## Random telegraph noise of one oxide trap: worked problem

**Problem.** In a model high-k pMOSFET at constant bias and temperature, one oxide trap captures and emits a hole. The magnitude of the drain current is $I_0$ while the trap is empty and $I_0-\Delta I$ while it is occupied, with $\Delta I=$ 10 nA. The mean capture time $\tau_c$ is the mean dwell time in the empty state, and the mean emission time $\tau_e$ is that in the occupied state. Here $\tau_e=$ 1 ms and $\tau_c=$ 100 $\tau_e$. Dwell times are independent and exponentially distributed, jumps are instantaneous, and the process is stationary.

Find

1. the one-sided spectrum $S(f)$ of the current fluctuation, its low-frequency plateau, its corner frequency and its value at 1000 Hz;
2. the total noise power and the rms current;
3. the fraction of the noise power between 1 Hz and 1000 Hz.

The one-sided spectrum is normalised so that its integral over $0<f<\infty$ is the variance of the current.

**Solution.**

*Correlation.* Let $n(t)=1$ for the occupied trap and $n(t)=0$ for the empty one. Balance of capture and emission gives the mean occupancy

$$p=\frac{\tau_e}{\tau_c+\tau_e}.$$

Let $P(t)$ be the probability that a trap occupied at time zero is occupied at time $t$. Exponential dwell times mean constant rates, so

$$\frac{dP}{dt}=-\frac{P}{\tau_e}+\frac{1-P}{\tau_c},\qquad P(0)=1.$$

The solution is

$$P(t)=p+(1-p)e^{-Kt},\qquad K=\frac1{\tau_c}+\frac1{\tau_e}.$$

Since $\langle n(0)n(t)\rangle=pP(t)$ for $t\ge0$, the autocovariance of the current is

$$C(t)=\Delta I^2\,[pP(|t|)-p^2]=\Delta I^2\,p(1-p)\,e^{-K|t|}.$$

*Spectrum.* The Wiener–Khinchin theorem for a stationary process gives, in the one-sided convention,

$$S(f)=4\int_0^\infty C(t)\cos(2\pi ft)\,dt=\frac{4\Delta I^2\,p(1-p)K}{K^2+(2\pi f)^2}.$$

With $p(1-p)K=1/(\tau_c+\tau_e)$ this becomes

$$S(f)=\frac{4\Delta I^2}{(\tau_c+\tau_e)\,[K^2+(2\pi f)^2]}.$$

**1.** The times are $\tau_c=$ 100 ms and $\tau_c+\tau_e=$ 101 ms, and the rate is $K=$ 1010 s⁻¹. The plateau is

$$S(0)=\frac{4\Delta I^2}{(\tau_c+\tau_e)K^2},$$

which equals 3880 pA²/Hz. The spectrum falls to half of this at the corner frequency $f_0=K/(2\pi)=$ 161 Hz. At 1000 Hz it is 97.8 pA²/Hz.

The spectrum stays flat well below the corner frequency, marked by the vertical line, and bends there into a fall that approaches $1/f^2$. Plotted is $S(f)$ on logarithmic axes for $\Delta I=$ 10 nA, $\tau_e=$ 1 ms and $\tau_c=$ 100 ms.

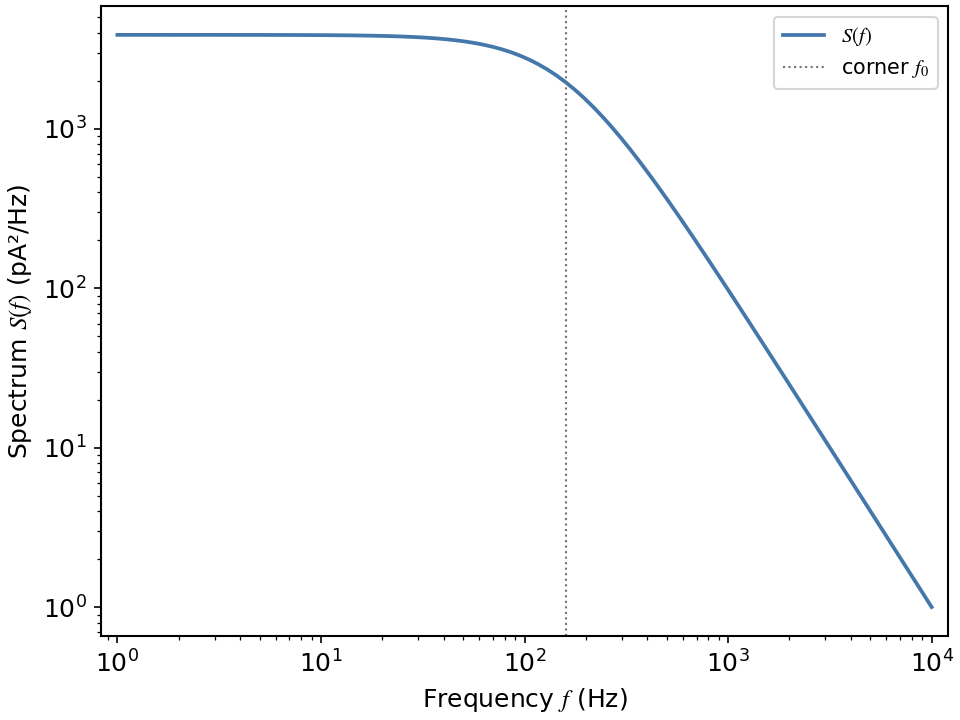

**2.** The total power is the variance $C(0)$:

$$\sigma^2=\int_0^\infty S(f)\,df=\Delta I^2\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}.$$

Its value is 0.980 nA², so the rms current is $\sigma=$ 0.990 nA. The occupancy is $p=$ 0.00990.

**3.** Writing $S(f)=S(0)/[1+(f/f_0)^2]$ and integrating from $f_1$ to $f_2$ gives

$$\frac{1}{\sigma^2}\int_{f_1}^{f_2}S(f)\,df=\frac2\pi\left[\arctan\frac{f_2}{f_0}-\arctan\frac{f_1}{f_0}\right].$$

For $f_1=$ 1 Hz and $f_2=$ 1000 Hz the fraction is 0.895, which corresponds to a power of 0.877 nA² in this band.